Dear colleague,

For your event table, the Vineyard rate over one saddle is
\begin{equation}
k_{\mathrm V}=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu'_j}\,e^{-E/k_{\mathrm B}T}.
\label{vineyard}
\end{equation}
Here $E$ is the saddle energy above the minimum, $\nu_i$ are the frequencies at the minimum and $\nu'_j$ the real ones at the saddle. All are ordinary frequencies; with angular frequencies the right side needs a factor $1/(2\pi)$. The premises are classical motion, equilibrium in the well, harmonic expansions at both points, and every outward crossing counted as a jump.

The smallest model with a frequency left in the denominator has $N=2$. Let an oxygen atom of mass $m=16$ amu move along $x$ between silicon bond centres a distance $a$ apart, with one transverse coordinate $y$. The silicon atoms enter through the model potential
\begin{equation}
V=\frac E2\left(1-\cos\frac{2\pi x}{a}\right)+\frac m2\,[2\pi\nu_y(x)]^2y^2,
\end{equation}
\begin{equation}
\frac1{\nu_y(x)}=\frac12\left(\frac1{\nu_m}+\frac1{\nu_s}\right)+\frac12\left(\frac1{\nu_m}-\frac1{\nu_s}\right)\cos\frac{2\pi x}{a}.
\end{equation}
The minimum $(0,0)$ has the frequencies $\nu_x=\sqrt{E/(2m)}/a$ and $\nu_m$. The saddle $(a/2,0)$ has one real frequency, $\nu_s$; its curvature along $x$ is $-2\pi^2E/a^2$.

Without harmonic expansion in $x$, the transition-state rate is the thermal flux through $x=a/2$ divided by the well population:
\begin{equation}
k=\sqrt{\frac{k_{\mathrm B}T}{2\pi m}}\;
\frac{\int dy\,e^{-V(a/2,y)/k_{\mathrm B}T}}{\int_{-a/2}^{a/2}dx\int dy\,e^{-V(x,y)/k_{\mathrm B}T}}.
\end{equation}
The $y$ integral is proportional to $e^{-V(x,0)/k_{\mathrm B}T}/\nu_y(x)$, and the $x$ integral then gives modified Bessel functions. With $b=E/(2k_{\mathrm B}T)$ and $r=\nu_m/\nu_s$,
\begin{equation}
k=\sqrt{\frac{k_{\mathrm B}T}{2\pi m}}\;\frac{2r\,e^{-b}}{a\,[(1+r)I_0(b)+(1-r)I_1(b)]}.
\label{closed}
\end{equation}

For large $b$, $I_n(b)=e^b(2\pi b)^{-1/2}[1-(4n^2-1)/(8b)+O(b^{-2})]$. Hence, at fixed $r$,
\begin{equation}
\frac{k}{k_{\mathrm V}}=1-(2r-1)\frac{k_{\mathrm B}T}{4E}+O\!\left(\frac{k_{\mathrm B}^2T^2}{E^2}\right),
\qquad k_{\mathrm V}=\frac{\nu_x\nu_m}{\nu_s}e^{-E/k_{\mathrm B}T}.
\end{equation}
The limit $k_{\mathrm B}T/E\to0$ is (\ref{vineyard}) for $N=2$.

The ratio $k/k_{\mathrm V}$ is plotted against $k_{\mathrm B}T/E$ for an assumed fixed $r=1.25$, from the closed form (\ref{closed}) and from its first-order expansion. Both curves approach the Vineyard value 1 as $k_{\mathrm B}T/E\to0$. Towards larger $k_{\mathrm B}T/E$ the closed form falls increasingly below the first-order line.

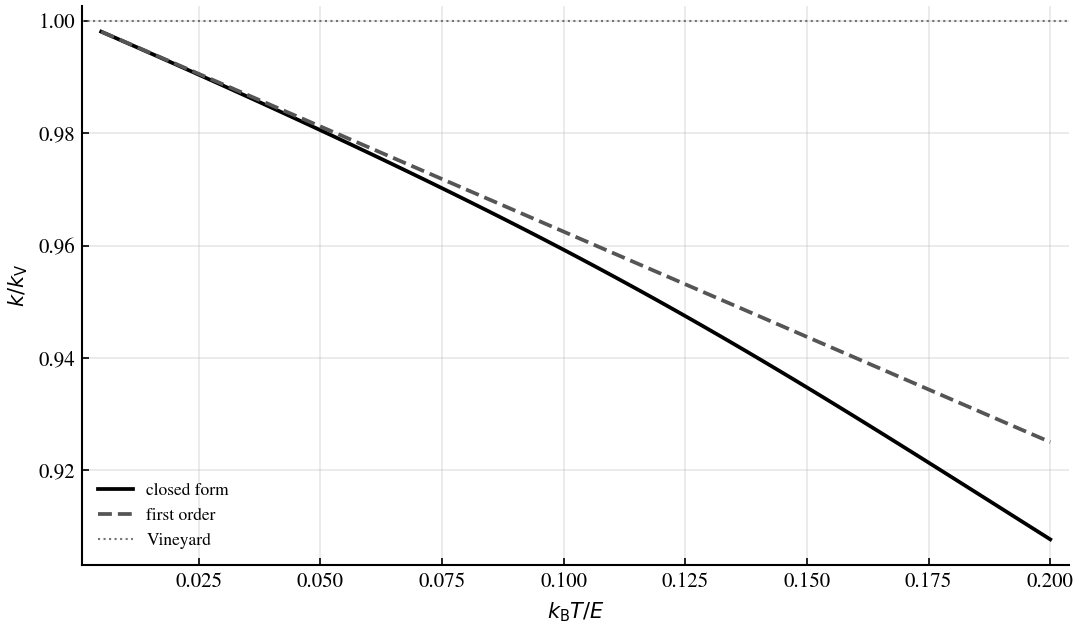

Now take $T=1000$ K and the assumed parameters $E=2.5$ eV, $a=0.2$ nm, $\nu_m=10$ THz and $\nu_s=8$ THz. The model gives:

\begin{center}
\begin{tabular}{ll}
$\nu_x$ & 13.7 THz\\
Vineyard prefactor $\nu_x\nu_m/\nu_s$ & 17.2 THz\\
Vineyard rate $k_{\mathrm V}$ & 4.316 s$^{-1}$\\
Closed-form rate $k$ & 4.259 s$^{-1}$\\
$1-k/k_{\mathrm V}$ & 1.32 \%\\
First-order term of this difference & 1.29 \%
\end{tabular}
\end{center}

The general count works the same way. In mass-weighted coordinates the flux factor is $\sqrt{k_{\mathrm B}T/2\pi}$, and each harmonic mode integrates to $\sqrt{k_{\mathrm B}T/2\pi}/\nu$. The flux and $N-1$ saddle modes carry $N$ such square roots, which cancel those of the $N$ well modes. The frequencies and the Boltzmann factor of (\ref{vineyard}) remain.

In the table of this model, each bond centre has two events, one per adjacent saddle, each with rate $k_{\mathrm V}$. The mean residence time is therefore $1/(2k_{\mathrm V})=0.116$ s. Entering $\nu_x$ alone as the prefactor would multiply each rate by $\nu_s/\nu_m=0.800$.